# Two approximations for a five-site Hubbard chain

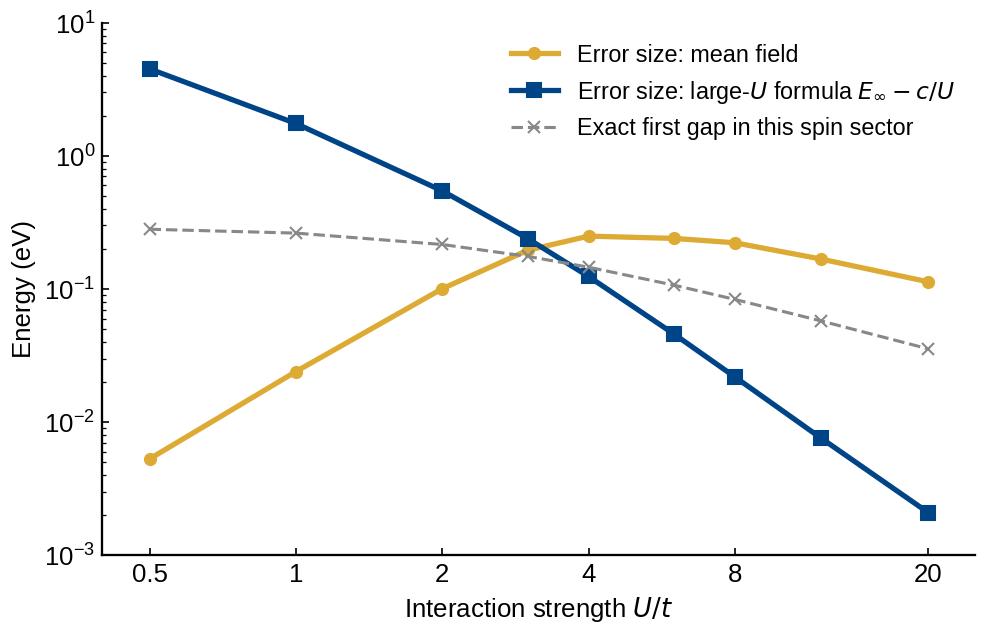

Four electrons, three up and one down, hop with amplitude $t=0.54$ eV along a model chain with uneven site energies. Double occupancy costs $U$. Errors are measured against exact diagonalisation.

**Start from $U=0$.** The ground state is a single determinant, whose expectation value already gives the energy to first order in $U$. Mean field optimises the determinant, so its error begins at $U^2$. Check the yellow curve from $U/t=1$ to 2: doubling $U$ roughly quadruples the error.

**Start from $U=\infty$.** Double occupancy is forbidden, leaving energy $E_\infty$. Virtual double occupancy lowers it by $c/U$. The blue curve shows what this expansion omits: higher powers of $1/U$, hence the steep fall on the right. On the left, $c/U$ itself diverges.

**Choose.** The yellow–blue crossing marks the changeover: mean field to its left, the large-$U$ formula to its right.

**Can the mean-field state be trusted too?** Its energy is variational, so its weight on the exact ground state is at least $1-\text{error}/\text{gap}$. At $U/t=2$, that is about $1-0.10/0.22\approx0.5$. Once yellow rises above grey, the guarantee is gone. Yellow later falls, but grey falls too, as exchange weakens towards $1/U$: a shrinking energy error doesn't restore the guarantee.

Cost: the run behind this took 3.2 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
